# Prediction: a tenfold lighter implant in boron-doped diamond

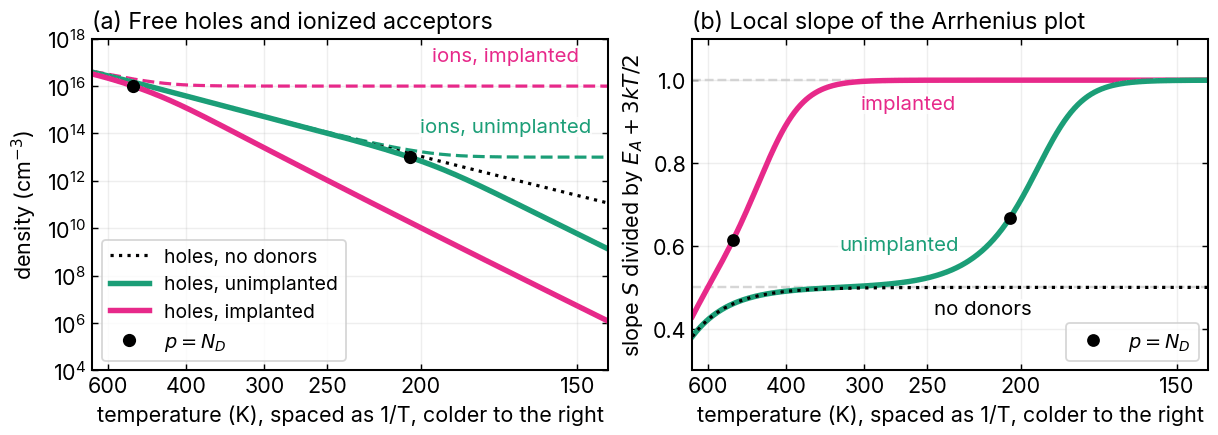

Take the implanted layer, with its $10^{17}$ cm⁻³ acceptors, and lower only its compensating donor density $N_D$, from $10^{16}$ to $10^{15}$ cm⁻³. Then cool it, moving from left to right. What follows is a prediction within the same equilibrium model, with a uniform layer and every donor charged.

**Near 470 K.** The slope $S=-d\ln p/d(1/kT)$, where $p$ is the hole density, is $E_A+3kT/2$ divided by

$$1+\frac{p}{p+N_D}+\frac{p}{N_A-N_D-p},$$

with $E_A$ the acceptor ionization energy and $N_A$ the acceptor density. At $p=9\times10^{15}$ cm⁻³ the terms are $1+0.9+0.1=2$, so the new curve in (b) crosses the lower dashed line. It should keep climbing: the long teal shelf needs more decades between $N_D$ and $N_A$ than this layer has.

**Near 340 K.** For $N_D\ll N_A$, the point $p=N_D$ lies a factor of about $\sqrt2$ below the donor-free density. In (a), find where the solid teal curve, here indistinguishable from the donor-free one, passes $1.4\times10^{15}$ cm⁻³. The new black dot belongs directly beneath, at $10^{15}$. In (b), the divisor is now 1.51, which puts the dot just below the height of the teal one.

**At 300 K.** The layer is still in transition, with a normalized slope near 0.85. That value would signal neither a new acceptor level nor patchy damage; a uniform layer with a single level produces it.

**At the cold edge.** Fixed ions now far outnumber holes, so $p\propto(N_A-N_D)/N_D$ at a given temperature. The new line in (a) should run parallel to both solid curves, a factor of 11 above the magenta one. Read the full gap between those two at the right edge: the new line divides it, in decades, roughly one to two, lying nearer the heavily implanted layer.